**Courant–Fischer min-max principle, interlacing and bracketing: the bound state of an L-shaped quantum wire**

**Conventions.** H is a self-adjoint operator bounded below, q[u] is its quadratic form, and Q is its form domain. The Rayleigh quotient of u ≠ 0 in Q is R[u] = q[u]/‖u‖². Σ is the lowest point of the essential spectrum, with Σ = +∞ if there is none. Eigenvalues are counted with multiplicity. The min-max values are

E_k = inf { max of R[u] over nonzero u in V : V ⊂ Q, dim V = k }, with k ≤ dim Q.

**Result.**

(a) If H has at least k eigenvalues below Σ, then E_k is the k-th of them and the infimum is attained. Otherwise E_k = Σ.

(b) For trial spaces T_M ⊂ T_(M+1) ⊂ Q of dimensions M and M+1, the Ritz values satisfy E_k ≤ E_k(M+1) ≤ E_k(M) ≤ E_(k+1)(M+1) for 1 ≤ k ≤ M.

(c) Dirichlet min-max values of the Laplacian do not rise when the domain grows. Neumann cuts do not raise any E_k, and Dirichlet cuts do not lower any.

(d) The infinite hard-wall L-shaped wire with arms of equal width has exactly one bound state below its continuum.

**Problem 1. The min-max principle**

Let P(λ) be the spectral projection of H onto (−∞, λ), and let N(λ) be its rank. Show that E_k < λ holds if and only if N(λ) ≥ k, and deduce (a).

*Solution.* Suppose N(λ) ≥ k. Choose a k-dimensional V inside the range of P(λ). Its vectors have spectral measure on a bounded interval below λ, so V ⊂ Q and R[u] < λ for each nonzero u in V. The unit sphere of V is compact and q is continuous on it, so the maximum is attained and is also below λ. Hence E_k < λ.

Conversely, let E_k < λ. Some k-dimensional V then has R[u] < λ for all its nonzero vectors. If N(λ) < k, the map P(λ) from V to its range has a nonzero kernel vector u. Its spectral measure lies on [λ, ∞), so R[u] ≥ λ, a contradiction. Hence N(λ) ≥ k.

It follows that E_k = inf{λ : N(λ) ≥ k}. For λ < Σ the rank N(λ) is finite and counts the eigenvalues below λ. For λ > Σ it is infinite. The infimum is therefore the k-th eigenvalue if k eigenvalues lie below Σ, and Σ otherwise. In the first case the span of the first k eigenvectors attains it. ∎

**Problem 2. Ritz values interlace**

Let K and S be the matrices of q and of the inner product in a basis of T_M. The Ritz values E_1(M) ≤ … ≤ E_M(M) are the roots of det(K − λS) = 0. Prove (b).

*Solution.* The form q restricted to T_M belongs to a self-adjoint operator on a finite-dimensional space. By Problem 1, E_k(M) is its min-max value, with V restricted to subspaces of T_M. Enlarging the set of admissible V cannot raise an infimum, and T_M ⊂ T_(M+1) ⊂ Q gives the first two inequalities.

For the third, let V be the span of the first k+1 Ritz vectors in T_(M+1). On V the maximum of R is E_(k+1)(M+1). Since V and T_M both lie in a space of dimension M+1,

dim(V ∩ T_M) ≥ (k+1) + M − (M+1) = k.

A k-dimensional subspace W of this intersection is admissible for E_k(M). Hence E_k(M) ≤ max of R on W ≤ E_(k+1)(M+1). ∎

**Problem 3. Growing and cutting a domain**

Take q[u] = ∫|∇u|² on an open set Ω with Dirichlet walls, so that Q = H¹₀(Ω). Prove (c) for cuts along line segments that divide a planar polygonal domain, bounded or not, into finitely many polygonal pieces. Check it on an interval of length L cut at its midpoint.

*Solution.* If Ω ⊂ Ω′, extension by zero embeds H¹₀(Ω) in H¹₀(Ω′) and leaves R unchanged. More subspaces are admissible for Ω′, so E_k(Ω′) ≤ E_k(Ω).

A Dirichlet cut requires u to vanish on the cut as well, which shrinks Q. A Neumann cut allows u to jump there: u is H¹ on each piece and vanishes on the original walls, which enlarges Q. The form is in each case the sum of ∫|∇u|² over the pieces. Therefore

E_k(Neumann cut) ≤ E_k ≤ E_k(Dirichlet cut).

Both cut operators are orthogonal sums over the pieces, so their counting functions N(λ) add.

For the interval, the same inclusions hold with a point as the cut. In units of π²/L² the first four levels are:

| Condition at midpoint | k = 1 | k = 2 | k = 3 | k = 4 |
|---|---|---|---|---|
| Neumann cut | 1 | 1 | 9 | 9 |
| no cut | 1 | 4 | 9 | 16 |
| Dirichlet cut | 4 | 4 | 16 | 16 |

Each column is ordered as claimed. ∎

**Problem 4. The continuum of the L-shaped wire, and at most one bound state**

A particle of effective mass m moves in the plane region x > 0, y > 0, min(x, y) < w, with hard walls. Measure lengths in units of w and write E = ħ²Λ/(2mw²). Then Λ belongs to the Dirichlet form ∫|∇u|² on

Ω = {x > 0, y > 0, min(x, y) < 1}.

Show that Σ = π², that at most one eigenvalue lies below π², and that Λ_1 ≥ π²/2.

*Solution.* Make Neumann cuts along x = 1 and y = 1, where they separate the corner square (0,1)² from the two arms.

In the arm x > 1, u vanishes at y = 0 and y = 1. For almost every x this gives ∫|∂u/∂y|² dy ≥ π²∫|u|² dy, so R ≥ π². The other arm is its mirror image. Neither arm contributes to N(π²).

The square has Dirichlet sides x = 0, y = 0 and Neumann sides x = 1, y = 1. Its eigenvalues are π²[(i − 1/2)² + (j − 1/2)²] with i, j = 1, 2, …. The lowest is π²/2 and the next is 5π²/2. The cut operator thus has N(π²) = 1, first value π²/2 and second value at least π². Problem 3 gives Λ_1 ≥ π²/2 and Λ_2 ≥ π². By Problem 1, at most one eigenvalue lies below π², and Σ ≥ π².

For the reverse inequality, take λ > π² and a smooth g(x) of compact support, stretched until ∫g′² < (λ − π²)∫g². Place k translates of g(x) sin πy with disjoint supports in the arm x > 1. On their span R < λ, so Λ_k < λ for every k. Problem 1 gives N(λ) = ∞, hence Σ ≤ λ. Letting λ → π² gives Σ = π². ∎

**Problem 5. The bound state exists**

For κ > 0 define u₁ by

- u₁ = x sin πy + y sin πx in the corner square,
- u₁ = e^(−κ(x−1)) sin πy in the arm x > 1, and its mirror image in the arm y > 1.

Show that Λ_1 ≤ π² − κ₀², where κ₀ is the positive root of nκ² + κ − 1 = 0 and n = 1/3 + 2/π². Show also that hard end walls leave the ground level below π² if each arm is longer than w.

*Solution.* On x = 1 the corner function equals sin πy, and on y = 1 it equals sin πx. So u₁ is continuous, vanishes on the walls and lies in Q.

With ∫₀¹ t sin πt dt = 1/π and ∫₀¹ cos πt dt = 0, the corner square gives

∫u₁² = 1/3 + 2/π² = n,
∫|∇u₁|² = 1 + π²/3.

Its excess ∫|∇u₁|² − π²∫u₁² is therefore −1. The two arms together contribute 1/(2κ) to the norm and κ/2 to the excess. Hence

R[u₁] − π² = (κ/2 − 1)/(n + 1/(2κ)) = κ(κ − 2)/(2nκ + 1).

The derivative with respect to κ has the sign of nκ² + κ − 1. This is negative below κ₀ and positive above it, so κ₀ gives the minimum. There the quotient of the derivatives of numerator and denominator equals the function itself, which gives (κ₀ − 1)/n = −κ₀². Thus Λ_1 ≤ π² − κ₀² < π² = Σ. By Problem 1, Λ_1 is an eigenvalue, and by Problem 4 it is the single one below π². This proves (d).

Now let Ω_ℓ be the wire with hard end walls at distance ℓ from the corner square, in units of w. Replace the exponential by 1 − (x − 1)/ℓ. The arms then contribute 1/ℓ to the excess, and the total 1/ℓ − 1 is negative for ℓ > 1. So Λ_1(Ω_ℓ) < π² for ℓ > 1. Domain monotonicity adds Λ_1(Ω) ≤ Λ_1(Ω_ℓ′) ≤ Λ_1(Ω_ℓ) for ℓ < ℓ′: longer arms do not raise the ground level. ∎

**Problem 6. Numbers for a model wire**

Take an assumed width w = 10 nm and an assumed effective mass m = 0.1 mₑ, where mₑ is the free-electron mass. Improve the upper bound with a second trial function,

- u₂ = x sin 2πy + y sin 2πx in the corner square,
- u₂ = e^(−√3π(x−1)) sin 2πy in the arm x > 1, and its mirror image in the arm y > 1.

Bracket the bound-state energy and verify the interlacing.

*Solution.* Keep κ = κ₀ = 0.7212 in u₁. Let A = K − π²S be the excess matrix, so that Λ = π² + ε with det(A − εS) = 0. In the corner square the integral of ∇u₁·∇u₂ vanishes and that of u₁u₂ is −1/π². In the arms both integrals vanish, because sin πy and sin 2πy are orthogonal. The matrix elements are

A₁₁ = κ₀/2 − 1, A₁₂ = 1, A₂₂ = 1/2 + π² + √3π,
S₁₁ = n + 1/(2κ₀), S₁₂ = −1/π², S₂₂ = 1/3 + 1/(2π²) + 1/(2√3π).

In units of the threshold energy E_t = ħ²π²/(2mw²), the Ritz values are:

| Trial space | First value | Second value |
|---|---|---|
| u₁ | 0.9473 | – |
| u₁, u₂ | 0.9427 | 4.466 |

The single value for M = 1 lies between the two values for M = 2, as (b) requires. The lower of the two improves the upper bound. By (b) the second value is an upper bound on Λ_2/π², and Λ_2 ≥ π² by Problem 4, so it cannot lie below the threshold.

With u₂ added, the lowest Ritz value lies below that of u₁ alone at every κ plotted. Both values are shown in units of E_t against the decay constant κ in u₁, with u₂ held fixed. The curve for u₁ alone has its minimum at κ₀ = 0.7212 and meets the threshold at κ = 2.

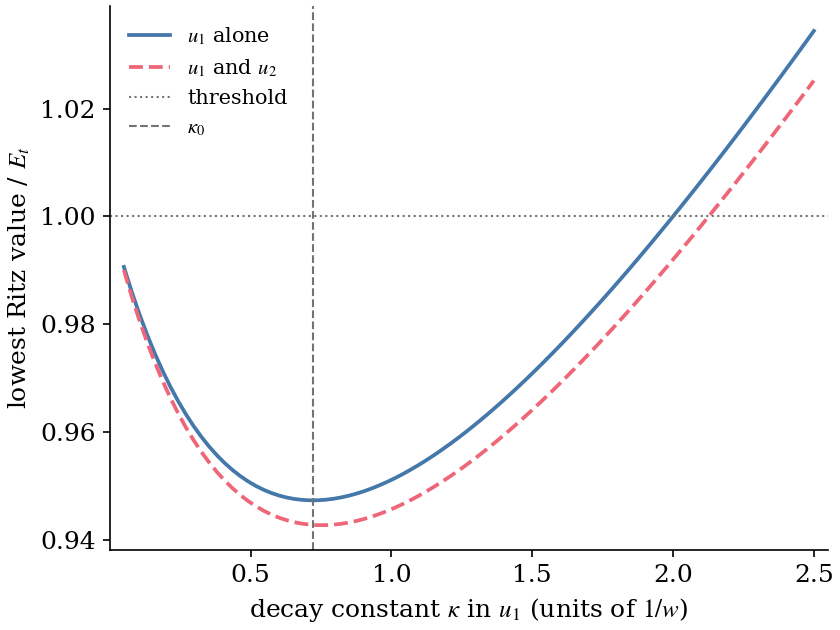

For the model wire E_t = 37.60 meV. The Neumann cuts give the lower bound E_t/2 = 18.80 meV for the bound-state energy, and the two-function Ritz calculation gives the upper bound 35.45 meV. The state therefore lies below the continuum by at least E_t − E_1(2), which is 2.15 meV after rounding. ∎